Dear Marta,

A round bubble in your Ta/CoFeB/TaOx film is driven by a current in the Ta. Its velocity makes an angle $\Theta$ with the driving force. Which way does $\Theta$ turn, and by how much, when one condition is changed: the radius, the damping, the anisotropy, the direction of the magnetisation, or the current?

I treat a model film of this kind, homogeneous and free of pinning, with a rigid bubble in steady motion. The starting bubble has radius $R=$ 500 nm. I assume a wall-width parameter $w=$ 10 nm and a Gilbert damping $\alpha=$ 0.02. All angles below are therefore the model's.

\section*{The relation behind the predictions}

Let $\mathbf m$ be the unit magnetisation, uniform through the film thickness $t$, and let $\gamma>0$. My convention for the equation of motion is
\begin{equation}
\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m .
\end{equation}
Taking the cross product with $\mathbf m$ from the left gives
\begin{equation}
\gamma\,[\mathbf B-\mathbf m(\mathbf m\cdot\mathbf B)]=\mathbf m\times\partial_t\mathbf m+\alpha\,\partial_t\mathbf m .
\end{equation}
For a rigid texture $\mathbf m(\mathbf r-\mathbf v t')$, with $t'$ the time, $\partial_t\mathbf m=-v_j\partial_j\mathbf m$. I take the scalar product with $\partial_i\mathbf m$ and integrate over the film plane. The internal energy does not depend on the bubble's position, so its field drops out of the integral. What remains is the driving field $\mathbf B_d$, which defines the force
\begin{equation}
F_i=-M_s t\int \mathbf B_d\cdot\partial_i\mathbf m\;d^2r .
\end{equation}
With $\eta=M_s t/\gamma$ and the $x$ axis along $\mathbf F$, the two components are
\begin{equation}
F=\eta\,(\alpha d\,v_x-4\pi Q\,v_y),\qquad
0=\eta\,(\alpha d\,v_y+4\pi Q\,v_x),
\end{equation}
where
\begin{equation}
Q=\frac1{4\pi}\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r,\qquad
\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^2r=d\,\delta_{ij}.
\end{equation}
The second integral has this isotropic form for a circular bubble. The second force component gives
\begin{equation}
\tan\Theta=\frac{v_y}{v_x}=-\frac{4\pi Q}{\alpha d},
\end{equation}
with $\Theta$ counted from force to velocity, counterclockwise as seen from $+z$.

For a circular texture with polar angle $\theta(\rho)$, whose in-plane part turns once around the centre,
\begin{equation}
Q=\tfrac12[\cos\theta(0)-\cos\theta(\infty)],\qquad
d=\pi\int_0^\infty\left(\rho\,\theta'^2+\frac{\sin^2\theta}{\rho}\right)d\rho .
\end{equation}
A core pointing down in an up background has $Q=-1$, hence $\Theta>0$. As the wall profile I take
\begin{equation}
\tan\frac{\theta}{2}=\frac{\sinh(R/w)}{\sinh(\rho/w)} .
\end{equation}
Let $r=R/w\gg1$ and $u=(\rho-R)/w$. Near the wall, $\sin\theta=-w\theta'=1/\cosh u$. The first part of the integral is then $\int(r+u)\cosh^{-2}u\,du=2r$. In the second part, $1/(r+u)$ is replaced by its leading term $1/r$, which gives $2/r$. Thus
\begin{equation}
d=2\pi\left(\frac Rw+\frac wR\right),\qquad
|\tan\Theta|=\frac{2}{\alpha\,(R/w+w/R)}\simeq\frac{2w}{\alpha R}\quad(|Q|=1).
\end{equation}
For the starting bubble, numerical integration of the full profile gives $d=$ 314.285, and the formula gives 314.285. The angle is $|\Theta|=$ 63.4$^\circ$, and the bubble moves sideways by 2.00 times its advance along the force.

The force direction follows from the damping-like field of the current, $\mathbf B_d=b\,\mathbf m\times\mathbf p$, where the unit vector $\mathbf p$ lies in the plane, perpendicular to the current. For a N\'eel wall, whose in-plane magnetisation is radial, the integrand of the force component along $\mathbf p$ varies as $\sin\varphi\cos\varphi$ around the bubble and integrates to zero. The force therefore lies along the current line, and $|\Theta|$ is the deflection from that line.

\section*{Predictions by reasoning}

Two tendencies compete. The gyrotropic term $4\pi Q$ counts how often the magnetisation covers the sphere, so stretching the bubble does not alter it. The dissipative term $\alpha d$ grows with the length of wall that must be moved and with the steepness of that wall. Whatever raises dissipation turns the velocity towards the force.

\textbf{Larger radius.} There is more wall to drag and the same $Q$. The deflection decreases.

\textbf{Larger damping.} Each piece of wall dissipates more. The deflection decreases.

\textbf{Larger anisotropy, radius held fixed.} The wall becomes narrower, so each spin turns faster as the wall passes. Dissipation rises and the deflection decreases.

\textbf{Magnetisation reversed everywhere.} $Q$ changes sign and $d$ does not. The deflection keeps its size and changes side.

\textbf{Current doubled.} Both velocity components are proportional to $F$, so their ratio stays. The angle does not change.

The first three effects can be ranked for small changes. From the expression for $|\tan\Theta|$,
\begin{equation}
\frac{\partial\ln|\tan\Theta|}{\partial\ln\alpha}=-1,\qquad
\frac{\partial\ln|\tan\Theta|}{\partial\ln R}=-\frac{r^2-1}{r^2+1}.
\end{equation}
The anisotropy acts through $w$. A straight wall with exchange stiffness $A$ and effective anisotropy $K$, the local demagnetising term included, has the energy per area
\begin{equation}
\int(A\theta'^2+K\sin^2\theta)\,dx=\frac{2A}{w}+2Kw ,
\end{equation}
which is smallest at $w=\sqrt{A/K}$. An interfacial Dzyaloshinskii--Moriya term linear in $\theta'$ integrates to a constant and leaves this width unchanged. I use the straight-wall width for the bubble. Then $r\propto\sqrt K$ at fixed $R$, and the exponent for $K$ is half that for $R$. For equal small relative changes, damping thus acts most strongly, radius next and anisotropy least. The angle itself follows from
\begin{equation}
\delta|\Theta|=\tfrac12\sin(2|\Theta|)\;\delta\ln|\tan\Theta| .
\end{equation}

\section*{Predictions by calculation}

Each change starts from the original bubble, with the other parameters held.

\textbf{Radius from 500 nm to 800 nm.} The ratio $R/w$ rises from 50 to 80. The tangent falls to 1.25, and the angle falls from 63.4$^\circ$ to 51.3$^\circ$. The tangent is multiplied by 0.625, the angle by 0.809: a proportional rule for the angle would overstate the effect.

\textbf{Damping from 0.02 to 0.03.} Here $d$ is untouched, so the tangent is divided by the ratio of the dampings. It becomes 1.33, and the angle becomes 53.1$^\circ$.

\textbf{Anisotropy multiplied by 1.5.} The wall parameter shrinks to 8.16 nm. With the radius held at 500 nm, the tangent becomes 1.63 and the angle 58.5$^\circ$.

\textbf{Magnetisation reversed.} The perpendicular field must be reversed too, so that the reversed bubble has the same energy. The current-induced force is quadratic in $\mathbf m$ and stays as it was at fixed $b$ and $\mathbf p$. The angle goes from $+$63.4$^\circ$ to $-$63.4$^\circ$ for a core that pointed down at first.

\textbf{Current doubled or reversed.} With $b$ proportional to the current, doubling it doubles $F$ and the speed, and $\Theta$ stays at its starting value. Reversing the current reverses force and velocity together, so the angle from one to the other again stays the same.

The deflection falls steadily as the bubble grows, and at every radius shown the larger damping lowers it more than the larger anisotropy does. The curves give $|\Theta|$ against $R$ for the starting film, with $\alpha=$ 0.02 and $w=$ 10 nm, and for the same film with either the damping raised to 0.03 or the anisotropy multiplied by 1.5. The vertical lines mark the radii 500 nm and 800 nm.

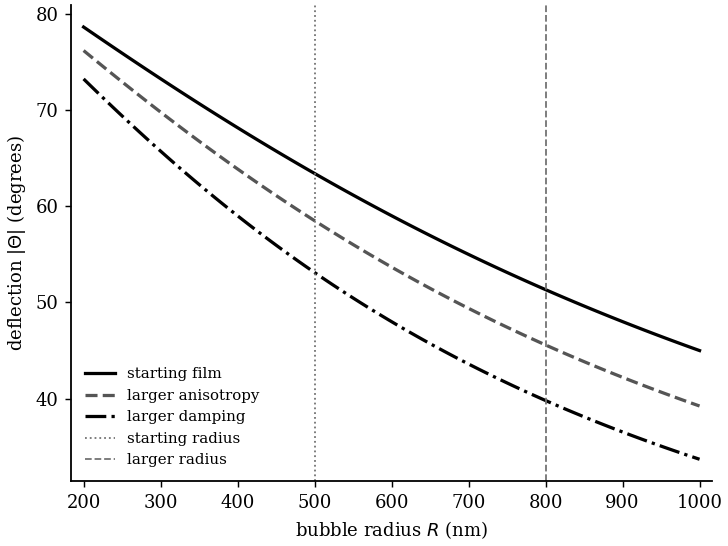

\begin{center}
\begin{tabular}{lcc}
Change & $|\tan\Theta|$ & $|\Theta|$ in degrees\\
\hline
none & 2.00 & 63.4\\
larger radius & 1.25 & 51.3\\
larger damping & 1.33 & 53.1\\
larger anisotropy & 1.63 & 58.5\\
magnetisation reversed & 2.00 & 63.4\\
current doubled & 2.00 & 63.4
\end{tabular}
\end{center}

\section*{Does more damping slow the advance?}

The damping change has a second effect, whose sign is easy to guess wrongly. Solving the two force components for the velocity gives
\begin{equation}
v_x=\frac{F}{4\pi|Q|\eta}\,\frac{\sin(2|\Theta|)}{2},\qquad
|\mathbf v|=\frac{F}{4\pi|Q|\eta}\,\sin|\Theta| .
\end{equation}
More damping reduces $|\Theta|$ and hence the total speed. The advance along the force, however, has its maximum at $|\Theta|=45^\circ$. As long as the angle lies above that value, more damping increases $v_x$: the loss of sideways motion outweighs the loss of speed.

The damping change above stays on that side of the maximum. At the same current, the total speed is multiplied by 0.894, while the advance along the force is multiplied by 1.20. A bubble that reaches a line across the track sooner can therefore be the more strongly damped one.

\section*{Can the radius undo the damping change?}

More damping lowers the deflection and a smaller radius raises it, so the bubble must shrink. Equal angles require equal $\alpha(r+1/r)$. With $\alpha'$ the new damping and $r'$ the new ratio,
\begin{equation}
r'=\frac{s+\sqrt{s^2-4}}{2},\qquad
s=\frac{\alpha}{\alpha'}\left(r+\frac1r\right),
\end{equation}
where I have taken the root with $R>w$. For the change from 0.02 to 0.03 at unchanged $w$, the radius must go from 500 nm to 333.2 nm. The short form $2w/(\alpha R)$ gives 333.3 nm, since it asks for a constant product $\alpha R$. At that radius the deflection is back at 63.4$^\circ$.

Yours,

Jonas